# Derrick scaling and the virial theorem for chiral solitons

## Model, conventions and statement

In a Pt/Co/AlO$_x$ stack the magnetic layer has platinum on one side and an oxide on the other, so no mirror plane parallel to the film relates its two faces. A continuum model of such a film may therefore contain an interfacial Dzyaloshinskii–Moriya (DM) energy. The model used here has a unit magnetisation field $\mathbf m(\mathbf r)$, with $|\mathbf m|=1$, that is uniform through the thickness $t$. The film lies in the $xy$ plane, and its energy is

$$E=t\int d^2r\,(w_{\rm ex}+w_{\rm DM}+w_0),$$

$$w_{\rm ex}=A\sum_j|\partial_j\mathbf m|^2,\qquad w_{\rm DM}=D\,[\,m_z\nabla\!\cdot\mathbf m-(\mathbf m\cdot\nabla)m_z\,].$$

The remaining density $w_0(\mathbf m)$ contains no derivatives. It is the sum of anisotropy and field energy,

$$w_0=K(1-m_z^2)+\mu_0M_sH(1-m_z),$$

where $M_s$ is the saturation magnetisation and $H$ is the field along $+z$. Magnetostatic self-energy enters through a local shape term absorbed in $K>0$. At zero field the second term of $w_0$ is absent.

The uniform state $\mathbf m=\hat{\mathbf z}$ has zero energy in this convention. A *soliton* is a static, non-uniform field that approaches this state at large distance and has finite exchange, DM and potential energies. These energies are written $E_{\rm ex}$, $E_{\rm DM}$ and $E_0=E_K+E_Z$, the last being the sum of anisotropy and Zeeman parts.

The result is stated for $d$ spatial dimensions. There, $w_{\rm ex}$ is quadratic in the first derivatives, $w_{\rm DM}$ is linear in them, and $w_0$ is free of them. The coefficients do not depend on position. The virial theorem for a soliton is

$$\boxed{(d-2)E_{\rm ex}+(d-1)E_{\rm DM}+d\,E_0=0.}$$

The film has $d=2$, because $\mathbf m$ varies only in the plane and $t$ is a fixed prefactor. Then

$$E_{\rm DM}=-2E_0,$$

while in three dimensions

$$E_{\rm ex}+2E_{\rm DM}+3E_0=0.$$

## First derivation: dilation of the whole texture

**Step 1: a family of trial fields.** From a given soliton $\mathbf m(\mathbf r)$ construct

$$\mathbf m_\lambda(\mathbf r)=\mathbf m(\mathbf r/\lambda),\qquad\lambda>0.$$

A feature at distance $r_0$ from the origin moves to $\lambda r_0$, so $\lambda>1$ enlarges the texture. Each member has unit length and the same uniform limit at infinity.

**Step 2: the energy of each member.** Put $\mathbf r=\lambda\mathbf u$. The volume element becomes $\lambda^d d^du$, and each derivative with respect to $\mathbf r$ becomes $\lambda^{-1}$ times a derivative with respect to $\mathbf u$. Exchange has two derivatives, the DM term has one, and $w_0$ has none. Hence

$$E(\lambda)=\lambda^{d-2}E_{\rm ex}+\lambda^{d-1}E_{\rm DM}+\lambda^dE_0 .$$

The three energies on the right belong to the original texture, $\lambda=1$.

**Step 3: stationarity.** Near $\lambda=1$ the field changes by

$$\delta\mathbf m=-(\lambda-1)(\mathbf r\cdot\nabla)\mathbf m.$$

Differentiating $|\mathbf m|^2=1$ gives $\mathbf m\cdot\partial_i\mathbf m=0$, so this change is perpendicular to $\mathbf m$ and respects the constraint. A static soliton makes the energy stationary against admissible changes, including this one. Therefore

$$0=\left.\frac{dE}{d\lambda}\right|_{\lambda=1}=(d-2)E_{\rm ex}+(d-1)E_{\rm DM}+d\,E_0,$$

which is the theorem.

### What the scaling function adds

In two dimensions,

$$E(\lambda)=E_{\rm ex}+\lambda E_{\rm DM}+\lambda^2E_0 .$$

Suppose $E_0>0$, as holds at zero field for every non-uniform texture with finite energy. If $D=0$, then $dE/d\lambda=2\lambda E_0>0$ for every $\lambda>0$. The energy has no stationary size and falls as the texture shrinks, approaching $E_{\rm ex}$ as $\lambda\to0$. Exchange, anisotropy and field with $E_0>0$ thus leave the texture to collapse in this continuum model.

With $D\neq0$, a texture that has $E_{\rm DM}<0$ possesses one stationary dilation,

$$\lambda_*=-\frac{E_{\rm DM}}{2E_0},\qquad E(\lambda_*)=E_{\rm ex}-\frac{E_{\rm DM}^2}{4E_0}.$$

It is a minimum along the family because $d^2E/d\lambda^2=2E_0>0$. For a soliton $\lambda_*=1$, and its total energy is $E_{\rm ex}-E_0$.

The condition also selects a sense of rotation. Reversing $m_x$ and $m_y$ while keeping $m_z$ leaves $E_{\rm ex}$ and $E_0$ unchanged but reverses $E_{\rm DM}$. Of two textures related in this way, at most one can satisfy $E_{\rm DM}=-2E_0<0$.

In three dimensions with $E_0>0$, the theorem gives

$$E_{\rm DM}=-\tfrac12(E_{\rm ex}+3E_0)<0.$$

The second derivative at the stationary point is

$$E''(1)=2E_{\rm DM}+6E_0=3E_0-E_{\rm ex}.$$

A three-dimensional soliton is therefore a strict minimum against dilation, to second order, when $3E_0>E_{\rm ex}$. Stationarity alone does not supply this inequality.

## Second derivation: balance of stress

This route starts from the local equilibrium equation and uses no family of rescaled textures.

**Step 1: the equilibrium equation.** Let $w=w_{\rm ex}+w_{\rm DM}+w_0$, and define for each spatial direction $j$ the vector in spin space

$$\mathbf p_j=\frac{\partial w}{\partial(\partial_j\mathbf m)} .$$

Repeated spatial indices are summed. Stationarity under the constraint $|\mathbf m|=1$ gives

$$\partial_j\mathbf p_j-\frac{\partial w}{\partial\mathbf m}=\mu(\mathbf r)\,\mathbf m,$$

where $\mu$ is a Lagrange multiplier. For the film, with $a=x,y$,

$$\tfrac12\,\mathbf p_a=A\,\partial_a\mathbf m+\frac{D}{2}\,(m_z\hat{\mathbf e}_a-m_a\hat{\mathbf z}).$$

**Step 2: projection on a displacement.** Take the scalar product of the equilibrium equation with $\partial_i\mathbf m$. The right side vanishes because $\mathbf m\cdot\partial_i\mathbf m=0$, leaving

$$\partial_i\mathbf m\cdot\partial_j\mathbf p_j=\partial_i\mathbf m\cdot\frac{\partial w}{\partial\mathbf m}.$$

Since $w$ depends on position only through $\mathbf m$ and its derivatives, the chain rule gives

$$\partial_iw=\frac{\partial w}{\partial\mathbf m}\cdot\partial_i\mathbf m+\mathbf p_j\cdot\partial_i\partial_j\mathbf m .$$

Insert the projected equation into the first term:

$$\partial_iw=(\partial_j\mathbf p_j)\cdot\partial_i\mathbf m+\mathbf p_j\cdot\partial_j\partial_i\mathbf m=\partial_j(\mathbf p_j\cdot\partial_i\mathbf m).$$

This is the conservation law

$$\partial_jT_{ij}=0,\qquad T_{ij}=\mathbf p_j\cdot\partial_i\mathbf m-\delta_{ij}w .$$

With this sign convention, $T_{ij}$ is the configurational stress tensor of the texture.

**Step 3: the trace.** Euler's theorem for homogeneous functions, applied to the dependence on derivatives, gives

$$\mathbf p_j\cdot\partial_j\mathbf m=2w_{\rm ex}+w_{\rm DM}.$$

Since $\delta_{ii}=d$,

$$T_{ii}=(2-d)w_{\rm ex}+(1-d)w_{\rm DM}-d\,w_0 .$$

In the film the exchange density cancels from the trace, leaving $T_{ii}=-w_{\rm DM}-2w_0$.

**Step 4: the integral.** The conservation law implies

$$\partial_j(x_iT_{ij})=\delta_{ij}T_{ij}+x_i\partial_jT_{ij}=T_{ii}.$$

Integrate over a ball of radius $\varrho$ and apply the divergence theorem:

$$\int_{r<\varrho}T_{ii}\,d^dr=\oint_{r=\varrho}x_iT_{ij}n_j\,dS .$$

The factor $x_i$ grows as $\varrho$ and the surface area as $\varrho^{d-1}$. The right side therefore vanishes as $\varrho\to\infty$ if $T_{ij}$ falls faster than $r^{-d}$. The left side then gives

$$(2-d)E_{\rm ex}+(1-d)E_{\rm DM}-d\,E_0=0.$$

Multiplication by $-1$ yields the theorem.

**Step 5: the surface term at zero field.** Consider an axisymmetric texture with

$$\mathbf m=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta),\qquad\theta=\theta(r),$$

where $r,\varphi$ are plane polar coordinates. Substitution into the densities gives

$$w_{\rm ex}=A\left(\theta'^2+\frac{\sin^2\theta}{r^2}\right),\qquad w_{\rm DM}=D\left(\theta'+\frac{\sin\theta\cos\theta}{r}\right).$$

Let $V(\theta)$ denote $w_0$. Varying $\theta$ in the radial energy gives

$$A\left(\theta''+\frac{\theta'}r-\frac{\sin\theta\cos\theta}{r^2}\right)+\frac{D\sin^2\theta}{r}-\frac12\,\frac{dV}{d\theta}=0.$$

For the zero-field density $V=K\sin^2\theta$, the terms linear in a small angle give

$$\theta''+\frac{\theta'}r-\frac{\theta}{r^2}=\frac{\theta}{\ell^2},\qquad \ell=\sqrt{A/K}.$$

The DM term is quadratic in $\theta$ and drops out. The decaying solution is proportional to the modified Bessel function $K_1(r/\ell)$, which decreases as $e^{-r/\ell}/\sqrt r$. With this tail the stress decays exponentially, so the surface term vanishes.

## A zero-field example

To turn the theorem into a size, use the trial profile

$$\theta(r)=2\arctan\frac{1}{\sinh(r/L)} .$$

It runs from $\pi$ at the centre to zero at infinity, and $L$ sets its scale. With $u=r/L$,

$$\frac{d\theta}{du}=-\frac2{\cosh u},\qquad \sin\theta=\frac{2\sinh u}{\cosh^2u},\qquad \cos\theta=\frac{\sinh^2u-1}{\cosh^2u}.$$

The shape enters the energy through three numbers:

$$a=\int_0^\infty\left[\left(\frac{d\theta}{du}\right)^2+\frac{\sin^2\theta}{u^2}\right]u\,du,$$

$$b=-\int_0^\infty\left[u\frac{d\theta}{du}+\sin\theta\cos\theta\right]du,\qquad c=\int_0^\infty u\sin^2\theta\,du .$$

Numerically, $a=$ 4.31, $b=$ 3.00 and $c=$ 1.59. The energy is

$$E(L)=2\pi t\,(Aa-DLb+KL^2c),$$

and its minimum over $L$ lies at

$$L_*=\frac{Db}{2Kc}.$$

The model film has assumed parameters $A=$ 1.5 × 10⁻¹¹ J/m, $D=$ 0.003 J/m², $K=$ 5 × 10⁵ J/m³ and $t=$ 1 nm. They give $L_*=$ 5.65 nm. The circle on which $m_z=0$ has radius $L_*\operatorname{arsinh}1=$ 4.98 nm.

| Energy at $L_*$ | Value (eV) |
|---|---:|
| $E_{\rm ex}$ | 2.54 |
| $E_{\rm DM}$ | −1.99 |
| $E_K$ | 0.997 |
| Sum | 1.54 |

The DM energy equals $-2E_K$, and the sum is positive, so this trial texture lies above the uniform state. The profile has been optimised in size only. It satisfies the two-dimensional virial relation because the trial family contains its own dilations, whether or not it solves the equilibrium equation.

The plot below shows the energy $E(L)$ of the trial profile for $D=$ 0.003 J/m² and for $D=0$, with $A$, $K$ and $t$ held at the values above. Both curves start from $E_{\rm ex}=$ 2.54 eV at $L\to0$. With the DM energy the curve falls to a minimum at $L_*$, whereas for $D=0$ it rises with $L$ throughout, so that nothing stops the texture from shrinking.

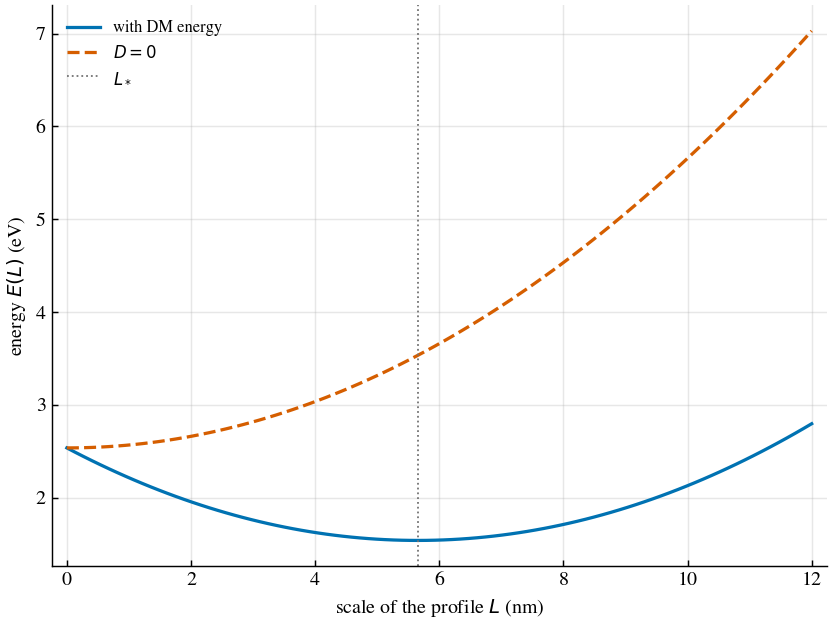

The stress route can be checked with the same profile by choosing a different anisotropy for which it *is* a solution. Keep $A$, $D$ and $L_*$, but let the radial equilibrium equation define $dV/d\theta$. This is possible because $\theta(r)$ is monotonic, so each angle between $0$ and $\pi$ occurs at one radius. Choose $V(0)=0$ and integrate inwards:

$$V(\theta(r))=-\int_r^\infty\frac{dV}{d\theta}\,\frac{d\theta}{dr'}\,dr' .$$

The energy is invariant under rotations and reflections acting alike on position and on the components of $\mathbf m$. By the principle of symmetric criticality for this compact group, the radial equation then suffices for equilibrium of the full axisymmetric field. Integrating the constructed density over the film gives 0.997 eV, while $-E_{\rm DM}/2=$ 0.997 eV. The agreement tests the theorem on an equilibrium texture without minimising over its size.

## A one-dimensional check

For $d=1$ the theorem reads $E_{\rm ex}=E_0$, and the DM energy has coefficient zero. A straight wall at zero field joins two uniform states, $\theta=\pi$ and $\theta=0$, both with $w=0$. Both derivations apply to it because the energy density vanishes at each end. For $\mathbf m$ in the $xz$ plane and variation along $x$,

$$w=A\theta'^2+D\theta'+K\sin^2\theta .$$

The DM term is a total derivative, so the equilibrium equation is $A\theta''=K\sin\theta\cos\theta$. A solution is

$$\theta=2\arctan e^{-x/\ell},\qquad \theta'=-\frac{\sin\theta}{\ell}.$$

Exchange and anisotropy densities are then equal at every point. Each integrates to $2\sqrt{AK}$ per unit wall area, as the theorem requires. The DM energy per unit area is $-\pi D$, which changes the wall energy but not this balance.

## What each route assumes

Both routes assume a continuum field of fixed length, position-independent coefficients, and the stated powers of derivatives in the energy density. Both measure energy from a uniform state with $w=0$ and require the three energy integrals to converge. The sample has no lateral edge, so no edge energy or edge boundary condition enters.

**The dilation route** assumes that $E$ is stationary along the family $\mathbf m(\mathbf r/\lambda)$. This is a condition on a global change of the texture, including its tail. The route needs the scaling of the integrated energies, but neither an explicit equilibrium equation nor a stress tensor. Its further output is $E(\lambda)$ away from equilibrium, which gives the collapse result and the second-derivative conditions.

**The stress route** assumes that $\mathbf m$ is smooth enough for the equilibrium equation and the divergence theorem, and that it satisfies that equation at every point. It also assumes that the surface integral of $x_iT_{ij}n_j$ vanishes at infinity. For the axisymmetric zero-field soliton, the exponential tail supplies this last condition. Stationarity under a finite change of size is not a separate premise.

The stress route also yields relations beyond the trace. Since $\partial_j(x_kT_{ij})=T_{ik}$, the same decay condition gives

$$\int T_{ik}\,d^dr=0$$

for every pair $i,k$. The virial theorem is the sum of the diagonal relations. In the film, its content is that the integrated DM energy balances twice the integrated anisotropy and field energy.